# Mie multipole frequencies of a sharp jellium sphere

## Model and conventions

A jellium sphere consists of $N$ electrons and a rigid, uniform positive background of charge $N$ and radius $R$, surrounded by vacuum. We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The electron has charge $-1$, lengths are in bohr, energies and angular frequencies are in hartree, and Gauss's law reads $\nabla\cdot\mathbf E=4\pi\rho$. The background density $n_0$ defines the Wigner–Seitz radius $r_s$:

$$n_0=\frac{3N}{4\pi R^3}=\frac{3}{4\pi r_s^3},\qquad R=r_sN^{1/3}.\tag{1}$$

The results hold under four premises.

1. **Sharp edge.** The equilibrium electron density is $n_0$ for $r<R$ and zero outside.
2. **Linear response.** Perturbations are kept to first order and vary as $e^{-i\omega t}$. A static value means the limit $\omega\to0$.
3. **Local, undamped motion.** The electrons form a fluid accelerated by the external field plus the field of the induced charge. Pressure, exchange-correlation forces and collisions are omitted.
4. **No retardation.** The Coulomb interaction is instantaneous, so $\mathbf E=-\nabla\phi$. The sources of the external field lie outside the sphere.

> **Predict.** A free electron is driven by an oscillating field. Does the resulting polarisation point along the field or against it?

## Problem 1. The dielectric function

Find $\varepsilon(\omega)$ inside the sphere, and locate the induced charge.

**Solution.** Let $\mathbf u$ be the displacement of the electron fluid. Newton's law $\ddot{\mathbf u}=-\mathbf E$ gives $\mathbf u=\mathbf E/\omega^2$. The polarisation is $\mathbf P=-n_0\mathbf u=-n_0\mathbf E/\omega^2$, which points against the field. With $\mathbf D=\mathbf E+4\pi\mathbf P=\varepsilon\mathbf E$ we obtain the Drude function

$$\varepsilon(\omega)=1-\frac{\omega_p^2}{\omega^2},\qquad \omega_p^2=4\pi n_0=\frac{3}{r_s^3}.\tag{2}$$

Inside the sphere $\varepsilon$ is uniform, so $\nabla\cdot\mathbf D=0$ becomes $\varepsilon\,\nabla\cdot\mathbf E=0$. From here on we take $\omega\ne\omega_p$, so that $\varepsilon\ne0$. Then $\nabla\cdot\mathbf E=0$ in the interior: the induced charge sits on the surface, and $\phi$ obeys Laplace's equation on either side of it.

> **Predict.** An applied potential growing as $r^l$ induces an exterior potential falling as $r^{-l-1}$. Which power of $R$ must appear in the ratio of their coefficients?

## Problem 2. The multipole polarisability

Apply $\phi_{\rm ext}=-Ar^lY_{lm}$, where $Y_{lm}$ is a normalised spherical harmonic and $l\ge1$. Define the multipole polarisability $\alpha_l$ by writing the induced exterior potential as $\alpha_lA\,r^{-l-1}Y_{lm}$. Find $\alpha_l$ in terms of $\varepsilon$.

**Solution.** The solutions of Laplace's equation with angular dependence $Y_{lm}$ have radial factors $r^l$ and $r^{-l-1}$. The potential must be finite at the centre, so

$$\phi_{\rm in}=-Br^lY_{lm},\qquad \phi_{\rm out}=A\left(-r^l+\alpha_l\,r^{-l-1}\right)Y_{lm}.$$

Set $x=\alpha_l/R^{2l+1}$. Continuity of $\phi$ at $r=R$ gives

$$B=A(1-x).$$

Continuity of the radial component of $\mathbf D$ means $\varepsilon\,\partial_r\phi_{\rm in}=\partial_r\phi_{\rm out}$, which gives

$$\varepsilon lB=A\left[l+(l+1)x\right].$$

Eliminating $B$ leaves $\varepsilon l(1-x)=l+(l+1)x$. Therefore

$$\alpha_l=R^{2l+1}\,\frac{l(\varepsilon-1)}{l\varepsilon+l+1},\qquad \frac BA=\frac{2l+1}{l\varepsilon+l+1}.\tag{3}$$

The radius enters through the factor $R^{2l+1}$. For $l=1$ and $\phi_{\rm ext}=-E_0z$, the induced potential is $\alpha_1E_0\cos\theta/r^2$. This is the potential of a dipole $p=\alpha_1E_0$, so $\alpha_1$ is the dipole polarisability.

> **Predict.** A free oscillation has $B\ne0$ with $A=0$. What must happen to the denominator in (3), and what sign does that require of $\varepsilon$?

## Problem 3. The surface modes

Find the frequencies at which the sphere oscillates without a drive. Give their ordering and their limit for large $l$, and express $\alpha_l$ through them.

**Solution.** Without an external field, a continuous potential has the form $C(r/R)^lY_{lm}$ inside and $C(R/r)^{l+1}Y_{lm}$ outside. Its radial derivatives at the surface are $lCY_{lm}/R$ and $-(l+1)CY_{lm}/R$. They have opposite signs, so continuity of $D_r$ requires a negative dielectric function:

$$\varepsilon(\omega)=-\frac{l+1}{l}.\tag{4}$$

This is the zero of the denominator in (3). Inserting (2) gives $\omega_p^2/\omega^2=(2l+1)/l$, and hence the Mie multipole frequencies

$$\boxed{\omega_l=\omega_p\sqrt{\frac{l}{2l+1}}},\qquad l=1,2,3,\dots\tag{5}$$

The index $m$ does not appear, so each frequency belongs to $2l+1$ modes. There is no surface mode with $l=0$, because a constant interior potential produces no field and moves no electrons.

Writing

$$\frac{\omega_l^2}{\omega_p^2}=\frac12-\frac{1}{2(2l+1)}$$

shows that the frequencies rise with $l$, from $\omega_p/\sqrt3$ towards $\omega_p/\sqrt2$, where $\varepsilon=-1$. All lie below $\omega_p$, as is consistent with the premise $\varepsilon\ne0$.

The plot below shows the Drude function (2) against $\omega/\omega_p$, with points where it meets condition (4) for $l=1$ to $4$, from left to right. The dipole mode lies lowest, at $\varepsilon=-2$. The higher modes follow at ever smaller spacings and crowd towards the crossing of $\varepsilon=-1$ and $\omega=\omega_p/\sqrt2$.

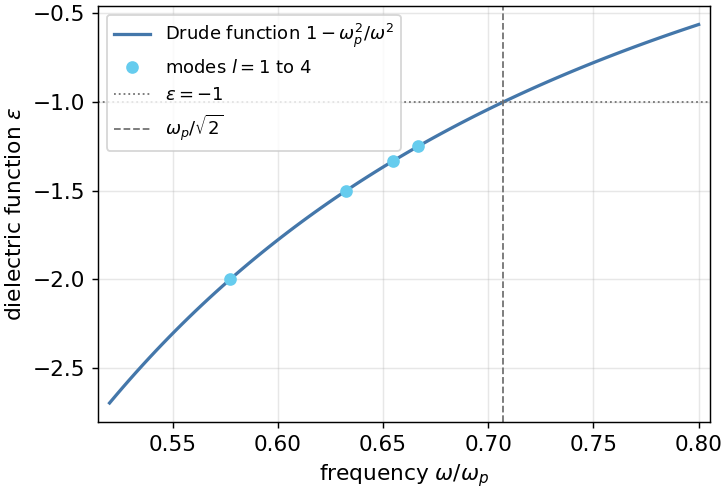

Finally, (2) gives $l(\varepsilon-1)=-l\omega_p^2/\omega^2$ and $l\varepsilon+l+1=(2l+1)(1-\omega_l^2/\omega^2)$. Equation (3) becomes

$$\alpha_l(\omega)=R^{2l+1}\,\frac{\omega_l^2}{\omega_l^2-\omega^2},\qquad \frac BA=\frac{1}{1-\omega_l^2/\omega^2}.\tag{6}$$

In the static limit $B\to0$, so the interior field is screened out, and $\alpha_l(0)=R^{2l+1}$.

> **Predict.** The electrons of Problem 1 have no restoring force of their own. What supplies one here, and why does $R$ drop out of the frequency?

## Problem 4. The same modes from the density response

Recover (5) without using $\varepsilon$, by making the induced density consistent with its own potential.

**Solution.** In linear-response time-dependent density functional theory, noninteracting electrons respond to the sum of the external, induced Hartree and induced exchange-correlation potentials. Premise 3 drops the last term and takes the noninteracting response to be that of the free fluid. The perturbing potential energy of an electron is then $v=-\phi=v_{\rm ext}+v_H$. Inside the sphere,

$$v_{\rm ext}=Ar^lY_{lm},\qquad v=Br^lY_{lm}.$$

The force $-\nabla v$ produces the displacement $\mathbf u=\nabla v/\omega^2$. This displacement has zero divergence, so the interior density is unchanged. At the edge it deposits $n_0u_r=sY_{lm}$ extra electrons per unit area, with

$$s=\frac{n_0\,l\,R^{l-1}}{\omega^2}\,B.\tag{7}$$

For $r<r'=R$ the Coulomb kernel has the multipole expansion

$$\frac1{|\mathbf r-\mathbf r'|}=\sum_{l,m}\frac{4\pi}{2l+1}\,\frac{r^l}{R^{l+1}}\,Y_{lm}(\hat{\mathbf r})\,Y_{lm}^*(\hat{\mathbf r}').$$

Integrating it over the surface layer, with area element $R^2d\Omega'$, selects one term:

$$v_H=\frac{4\pi s}{2l+1}\,R^{1-l}\,r^l\,Y_{lm}.\tag{8}$$

When (7) is inserted in (8), the factors $R^{l-1}$ and $R^{1-l}$ cancel and $v_H=(\omega_l^2/\omega^2)\,v$. Self-consistency, $v=v_{\rm ext}+v_H$, now reads

$$B=A+\frac{4\pi n_0\,l}{(2l+1)\,\omega^2}\,B=A+\frac{\omega_l^2}{\omega^2}\,B.$$

This reproduces the ratio $B/A$ in (6), and it has a nonzero solution with $A=0$ at $\omega=\omega_l$. The restoring force is the Hartree field of the surface layer. The cancellation of the powers of $R$ makes every $\omega_l$ independent of size at fixed density.

> **Predict.** For $l=1$, $m=0$, the interior potential is proportional to $z$. What motion of the electrons does that describe, and how many of them take part?

## Problem 5. The dipole mode

Express the dipole frequency $\omega_{\rm Mie}=\omega_1$ through $N$ and $R$, and through $r_s$. Derive the polarisability from the motion of the electrons, and find the oscillator strength of the mode.

**Solution.** A potential proportional to $z$ has a uniform gradient, so all $N$ electrons shift by the same distance $d$ along $z$. The surface layer is $n_0d\cos\theta$, and (8) gives $v_H=(4\pi n_0/3)\,d\,z$. In a uniform applied field $E_0$ along $z$, each electron therefore obeys

$$\ddot d=-\frac{4\pi n_0}{3}\,d-E_0.$$

This is a driven harmonic oscillator. By (1) and (2), its frequency is

$$\boxed{\omega_{\rm Mie}=\frac{\omega_p}{\sqrt3}=\sqrt{\frac{N}{R^3}}=r_s^{-3/2}}.\tag{9}$$

The driven amplitude is $d=-E_0/(\omega_{\rm Mie}^2-\omega^2)$ and the dipole moment is $p=-Nd$. Hence

$$\alpha_1(\omega)=\frac{N}{\omega_{\rm Mie}^2-\omega^2},\qquad \boxed{\alpha_1(0)=\frac{N}{\omega_{\rm Mie}^2}=R^3},\tag{10}$$

in agreement with (6). The static polarisability per electron is $r_s^3$.

Oscillator strengths $f_k$ are defined by the spectral form $\alpha_1(\omega)=\sum_kf_k/(\omega_k^2-\omega^2)$. For nonrelativistic electrons in velocity-independent potentials, the Thomas–Reiche–Kuhn sum rule states that $\sum_kf_k=N$. Equation (10) has a single term with $f=N$, so the Mie mode carries the whole dipole sum rule in this model.

> **Predict.** Double the radius at fixed density. By what factors do $N$, $\alpha_1(0)$ and $\omega_{\rm Mie}$ change? Then let a sphere expand at fixed $N$. Does its frequency stay the same?

## Problem 6. Aluminium nanospheres

Model aluminium nanospheres as sharp jellium spheres with $r_s$ = 2.07 bohr.

(a) Find the plasma energy and the mode energies for $l=1$ to $4$ and for $l\to\infty$.

(b) Find $N$, $\alpha_1(0)$ and the dipole energy for radii of 1, 2 and 4 nm, treating $N$ as continuous.

(c) Find the temperature coefficient of the dipole energy due to thermal expansion. The linear expansion coefficient of bulk aluminium is $\beta$ = 23.1 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL). Assume that the background expands with this coefficient and has the given $r_s$ at that temperature.

**Solution.** One hartree is 27.211 eV and one bohr is 0.05292 nm.

(a) Equation (1) gives $n_0$ = 0.0269 bohr⁻³. Equation (2) then gives $\omega_p$ = 0.582 hartree, or $\hbar\omega_p$ = 15.8 eV. Equations (4) and (5) yield the spectrum of the model:

| $l$ | $\varepsilon(\omega_l)$ | $\omega_l/\omega_p$ | $\hbar\omega_l$ (eV) |
|---|---|---|---|
| 1 | $-2$ | 0.577 | 9.14 |
| 2 | $-3/2$ | 0.632 | 10.0 |
| 3 | $-4/3$ | 0.655 | 10.4 |
| 4 | $-5/4$ | 0.667 | 10.6 |
| $\infty$ | $-1$ | 0.707 | 11.2 |

Equation (9) gives the first row directly: $\omega_{\rm Mie}=r_s^{-3/2}$ = 0.336 hartree, corresponding to a vacuum wavelength of 136 nm.

(b) Convert $R$ to bohr, then use $N=(R/r_s)^3$ with (9) and (10):

| $R$ (nm) | $N$ | $\alpha_1(0)$ (bohr³) | $\hbar\omega_{\rm Mie}$ (eV) |
|---|---|---|---|
| 1 | 761 | 6750 | 9.14 |
| 2 | 6090 | 5.40 × 10⁴ | 9.14 |
| 4 | 4.87 × 10⁴ | 4.32 × 10⁵ | 9.14 |

Doubling the radius multiplies both $N$ and $\alpha_1(0)$ by 8. Their ratio, which is $\omega_{\rm Mie}^2$, stays fixed, and the static polarisability per electron is 8.87 bohr³ at each size.

(c) Thermal expansion changes $R$ at fixed $N$, so it lowers the density. Equation (9) gives $\omega_{\rm Mie}\propto R^{-3/2}$ at fixed $N$. With $\beta=R^{-1}\,dR/dT$,

$$\frac{d(\hbar\omega_{\rm Mie})}{dT}=-\frac32\,\beta\,\hbar\omega_{\rm Mie}.$$

The sharp jellium model of an aluminium nanosphere thus has its dipole mode at 9.14 eV, and expansion lowers this energy by 0.317 meV per kelvin, both independent of the radius.